# Apparent activation energy of series chemical-mechanical removal

The comments below are keyed to the phrases of this statement:

> A film is removed by a chemical step of rate $R_c$ and a mechanical step of rate $R_m$ **in series**. Both rates are **Arrhenius**. The **apparent activation energy** of the removal rate is then
> $$E_{app}=\frac{E_cR_m+E_mR_c}{R_c+R_m},$$
> a **resistance-weighted mean** which moves toward $E_c$ **as abrasion becomes fast**.

### 1. "In series": the surface balance

The model surface consists of many equivalent sites. A site is either bare metal or covered by a reacted film. Four premises fix the kinetics.

- A bare site reacts with the slurry and becomes covered, with frequency $k_c$.
- A covered site is cleared by abrasion and becomes bare, with frequency $k_m$.
- Each clearing takes away a metal thickness $h$, counted as metal before reaction. This $h$ does not depend on temperature.
- No other removal path exists: bare metal is not abraded, and the film does not dissolve unaided.

Let $\theta$ be the covered fraction. Conversion acts on the bare fraction $1-\theta$ and abrasion on the covered fraction $\theta$, so

$$\frac{d\theta}{dt}=k_c(1-\theta)-k_m\theta .$$

Metal leaves the surface at the clearing events, which gives the removal rate $R=hk_m\theta$, a thickness per time. In the steady state $d\theta/dt=0$, and therefore

$$\theta=\frac{k_c}{k_c+k_m},\qquad R=h\,\frac{k_ck_m}{k_c+k_m}.$$

With the definitions $R_c=hk_c$ and $R_m=hk_m$ this becomes

$$R=\frac{R_cR_m}{R_c+R_m},\qquad\text{or}\qquad \frac1R=\frac1{R_c}+\frac1{R_m}.$$

The second form follows from the first by taking the reciprocal. It is the series law.

### 2. "$R_c$ and $R_m$": rates at which neither step runs

In the steady state the film is formed as fast as it is cleared. Both steps therefore proceed at the common rate $R$, and not at $R_c$ and $R_m$. The two symbols denote capacities. $R_c$ is the rate at which a wholly bare surface would be converted, and $R_m$ is the rate at which a wholly covered surface would be cleared.

The reciprocals have a direct meaning as well. A site waits a mean time $1/k_c$ for conversion and then a mean time $1/k_m$ for clearing. The mean duration of a cycle is the sum of the two, because the mean of a sum is the sum of the means. Each cycle removes $h$. By the renewal theorem for independent, identically distributed cycles of finite mean duration, the long-time removal rate is

$$R=\frac{h}{1/k_c+1/k_m}.$$

This is the series law again. The quantity $1/R_c$ is the time spent waiting for chemistry per unit of removed thickness, and $1/R_m$ is the time spent waiting for abrasion. These times are the "resistances" of the statement.

### 3. "In series": how long the steady state takes

Write $\theta_s$ for the steady value and $\delta=\theta-\theta_s$ for the deviation from it. Subtracting the steady balance from the full one leaves

$$\frac{d\delta}{dt}=-(k_c+k_m)\,\delta,$$

so the deviation decays as $e^{-(k_c+k_m)t}$. The energy derived below compares steady rates. Each temperature must therefore be held for a time long compared with $1/(k_c+k_m)$ before the rate is read.

### 4. "Arrhenius": what is held constant

Let $T$ be the absolute temperature of the reacting and abraded surface, and let $\beta=1/(k_BT)$. The premise is

$$R_c=A_ce^{-\beta E_c},\qquad R_m=A_me^{-\beta E_m},$$

with prefactors and energies independent of temperature. Energies are counted per particle. Pressure, sliding speed and slurry composition stay fixed while $T$ is varied, since $A_c$ and $A_m$ may depend on them.

For the mechanical step, $E_m$ is a parameter that describes how the clearing rate changes with temperature. The derivation requires no energy barrier behind it.

### 5. "Apparent activation energy": a slope

The convention is

$$E_{app}=-\frac{d\ln R}{d\beta}=k_BT^2\,\frac{d\ln R}{dT}.$$

The two forms agree because $d\beta=-dT/(k_BT^2)$. The logarithm is understood as that of $R$ divided by a fixed reference rate, which drops out on differentiation. With this sign, a rate that rises on heating has a positive apparent energy. Applied to $R_c$ alone the definition returns $E_c$, and applied to $R_m$ alone it returns $E_m$.

### 6. The differentiation, line by line

The Arrhenius premise gives

$$\frac{dR_c}{d\beta}=-E_cR_c,\qquad \frac{dR_m}{d\beta}=-E_mR_m .$$

The logarithm of the series law is

$$\ln R=\ln R_c+\ln R_m-\ln(R_c+R_m).$$

Differentiating each term and changing the overall sign yields

$$E_{app}=E_c+E_m-\frac{E_cR_c+E_mR_m}{R_c+R_m}.$$

Over the common denominator the numerator reads

$$(E_c+E_m)(R_c+R_m)-E_cR_c-E_mR_m=E_cR_m+E_mR_c .$$

The products $E_cR_c$ and $E_mR_m$ cancel and the crossed products survive:

$$\boxed{E_{app}=\frac{E_cR_m+E_mR_c}{R_c+R_m}}$$

The steps used the energies at one temperature. The formula therefore also holds for rates that are not Arrhenius, provided that $E_c$ and $E_m$ are read as the local slopes $-d\ln R_c/d\beta$ and $-d\ln R_m/d\beta$.

### 7. "Resistance-weighted": why the indices are crossed

Dividing numerator and denominator by $R_cR_m$ gives

$$E_{app}=\frac{E_c/R_c+E_m/R_m}{1/R_c+1/R_m}=w_cE_c+w_mE_m,$$

$$w_c=\frac{R_m}{R_c+R_m}=\frac{R}{R_c},\qquad w_m=\frac{R_c}{R_c+R_m}=\frac{R}{R_m}.$$

Each energy is now paired with its own resistance. The weights are positive and add to one, so $E_{app}$ lies between $E_c$ and $E_m$ when these differ. The larger weight belongs to the slower step, because that step takes the larger share of the cycle time.

The uncrossed expression belongs to another mechanism. If the two processes removed material side by side, the total rate would be $R_c+R_m$, and the same differentiation would give

$$E_{par}=\frac{E_cR_c+E_mR_m}{R_c+R_m}.$$

Section 6 contains this very fraction as the subtracted term, so $E_{app}+E_{par}=E_c+E_m$. Using rate weights for a series process thus exchanges the roles of the two energies.

### 8. "Mean": how chemistry enters a rate set by clearing

The removal rate was written as $R=hk_m\theta$, in which $k_c$ does not appear explicitly. The chemical energy enters through the coverage. Comparing the formulas for $\theta$ and $w_m$ shows that

$$w_m=\theta,\qquad w_c=1-\theta .$$

Hence $E_{app}=(1-\theta)E_c+\theta E_m$. The bare sites wait for chemistry and contribute $E_c$; the covered sites wait for abrasion and contribute $E_m$.

The same result separates into two responses:

$$E_{app}=\underbrace{E_m}_{\text{fixed coverage}}+\underbrace{(1-\theta)(E_c-E_m)}_{\text{change of coverage}} .$$

Right after a small, sudden temperature step, $\theta$ still has its old value and the rate responds with the energy $E_m$. The second term, equal to $-d\ln\theta/d\beta$, builds up while the coverage relaxes as in section 3.

### 9. "As abrasion becomes fast": at fixed temperature

Let $R_m$ grow while $T$ and $R_c$ are fixed, for instance through the pressure. Then

$$\frac{\partial E_{app}}{\partial R_m}=\frac{R_c\,(E_c-E_m)}{(R_c+R_m)^2}.$$

The derivative has the sign of $E_c-E_m$, so $E_{app}$ moves monotonically toward $E_c$ from either side. The limits are

$$E_{app}\to E_c\ \ (R_m/R_c\to\infty),\qquad E_{app}\to E_m\ \ (R_m/R_c\to0).$$

Making abrasion faster by heating is a different operation, since it changes $R_c$ too. The ratio of the capacities obeys

$$\frac{R_m}{R_c}=\frac{A_m}{A_c}\,e^{\beta(E_c-E_m)} .$$

For $E_c>E_m$ this ratio falls on heating. The coverage rises, and $E_{app}$ moves toward $E_m$ although chemistry has become faster. What counts is which step is slow relative to the other.

### 10. "Apparent activation energy": one temperature or two

The weights depend on temperature, and so does $E_{app}$. From the ratio above, $\ln(w_c/w_m)=\ln(R_m/R_c)$ has the $\beta$-derivative $E_c-E_m$. Since $w_m=1-w_c$, that derivative also equals $(dw_c/d\beta)/(w_cw_m)$. Therefore

$$\frac{dw_c}{d\beta}=w_cw_m(E_c-E_m),\qquad \frac{dE_{app}}{d\beta}=w_cw_m(E_c-E_m)^2\ge0 .$$

The second relation follows from $E_{app}=E_m+w_c(E_c-E_m)$ with constant energies. A plot of $\ln R$ against $1/T$ is thus concave, and its downward slope is less steep at the hot end.

Suppose that rates $R_1$ and $R_2$ are read at $T_1<T_2$, so that $\beta_1>\beta_2$. Integrating the definition of section 5 gives

$$E_{12}=\frac{\ln(R_2/R_1)}{\beta_1-\beta_2}=\frac1{\beta_1-\beta_2}\int_{\beta_2}^{\beta_1}E_{app}\,d\beta .$$

The two-temperature energy is the average of the local one over $\beta$. For $E_c\ne E_m$ it lies between the two end values.

### 11. "Arrhenius": when abrasion hardly feels temperature

Setting $E_m=0$ leaves

$$E_{app}=\frac{R_m}{R_c+R_m}\,E_c=(1-\theta)E_c .$$

An abrasion step without any temperature dependence still lowers the apparent energy, because it takes up part of the cycle time and that part does not shorten on heating. An apparent energy below $E_c$ is therefore no evidence that the chemical barrier has changed. For small nonzero $E_m$, dropping it from the formula removes the term $\theta E_m$.

A clearing rate that falls on heating has $E_m<0$. With $E_c>0$ the apparent energy then vanishes where

$$\frac{R_m}{R_c}=-\frac{E_m}{E_c}.$$

If the temperature range contains this point, the removal rate has its maximum there, since $\ln R$ is concave in $\beta$.

### 12. "As abrasion becomes fast": finding both energies from pressure

Add the premise that $R_m$ is proportional to the pressure $p$ at fixed speed, while $R_c$, $E_c$ and $E_m$ do not depend on $p$. The pressure exponent of the removal rate is

$$n=\frac{\partial\ln R}{\partial\ln p}=1-\frac{R_m}{R_c+R_m}=\frac{R_c}{R_c+R_m}=w_m .$$

It follows that $E_{app}=(1-n)E_c+nE_m$. Within this model the pressure exponent and the apparent energy are tied together.

Because $w_c=R/R_c$, the apparent energy at one temperature is linear in the removal rate:

$$E_{app}=E_m+\frac{E_c-E_m}{R_c}\,R .$$

Let the pairs $(R,E_{app})$ be $(R_a,E_a)$ at pressure $p$ and $(R_b,E_b)$ at pressure $gp$, with $g>1$. Extending the line to $R=0$ gives

$$E_m=\frac{E_aR_b-E_bR_a}{R_b-R_a}.$$

For $E_c$, use $E_{app}/R=E_c/R_c+E_m/R_m$ and $1/R=1/R_c+1/R_m$. In both relations the last term is proportional to $1/p$. Multiplying the high-pressure relation by $g$ and subtracting the low-pressure one removes that term:

$$\frac{gE_b}{R_b}-\frac{E_a}{R_a}=(g-1)\frac{E_c}{R_c},\qquad \frac g{R_b}-\frac1{R_a}=\frac{g-1}{R_c}.$$

The quotient of these two equations is

$$E_c=\frac{gE_b/R_b-E_a/R_a}{g/R_b-1/R_a}.$$

### 13. "Apparent activation energy": the temperature of which body

The derivation uses the surface temperature $T$. Suppose instead that the slope is taken against the reciprocal platen temperature $T_p$, and that friction keeps the surface hotter by a constant amount $\Delta T$, so $T=T_p+\Delta T$. Then $dT=dT_p$, and the chain rule gives

$$E_{read}=-k_B\frac{d\ln R}{d(1/T_p)}=E_{app}\left(\frac{T_p}{T}\right)^2 .$$

For $\Delta T>0$ and $E_{app}>0$ the energy read in this way is too small.

### 14. Illustration: a model tungsten polish

The model is a tungsten film that obeys the premises of sections 1 and 4, with weakly temperature-dependent abrasion. At the surface temperature 310 K the assumed capacities are $R_c=$ 6 nm/s and $R_m=$ 3 nm/s. The assumed energies are $E_c=$ 0.5 eV and $E_m=$ 0.05 eV. The results belong to this model and are not measured properties of tungsten.

The removal rate is 2 nm/s and the covered fraction is $\theta=$ 0.667. The boxed formula gives

$E_{app}=$ 0.200 eV.

Of this, the chemical step contributes $(1-\theta)E_c=$ 0.167 eV and the mechanical step $\theta E_m=$ 0.0333 eV. Rate weights, which belong to parallel removal, would give 0.350 eV instead.

Now the pressure is raised by a factor of 3 at the same surface temperature, with $R_m$ proportional to pressure as in section 12.

| Quantity | Initial pressure | Raised pressure |
|---|---|---|
| $R_m$ (nm/s) | 3 | 9 |
| $R$ (nm/s) | 2 | 3.60 |
| $\theta$ | 0.667 | 0.400 |
| $E_{app}$ (eV) | 0.200 | 0.320 |

Faster abrasion has moved the apparent energy toward $E_c$. Inserting the two pairs $(R,E_{app})$ into the formulas of section 12 returns the assumed $E_m$ and $E_c$.

The apparent energy of series removal climbs from near $E_m$ to near $E_c$ as the mechanical capacity grows. The figure shows it against $R_m$ on a logarithmic axis, with the surface temperature fixed at 310 K, $R_c=$ 6 nm/s, $E_c=$ 0.5 eV and $E_m=$ 0.05 eV. The energy for parallel removal, drawn for the same parameters, runs the opposite way and crosses the series curve at $R_m=R_c$.

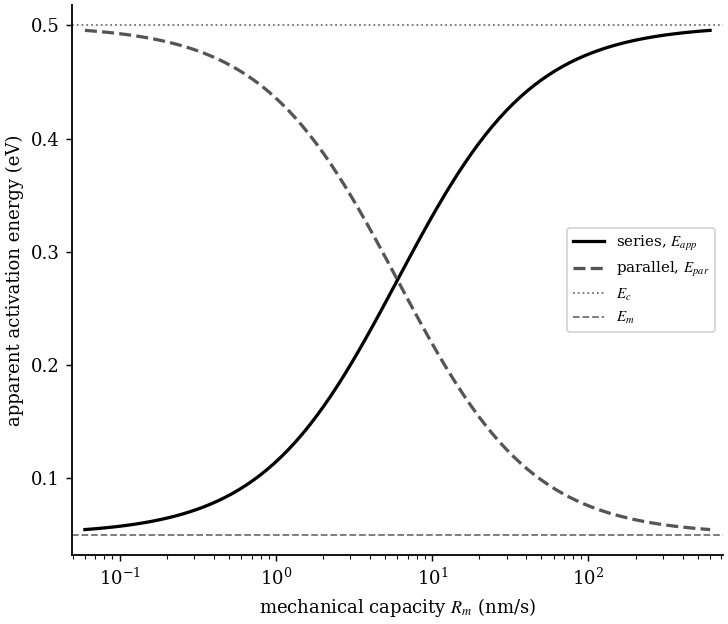

Finally, at the initial pressure, the model rates at 300 K and 320 K are 1.50 nm/s and 2.46 nm/s. Their two-temperature energy is $E_{12}=$ 0.203 eV. It lies between the local values 0.260 eV at the cold end and 0.153 eV at the hot end, as section 10 requires.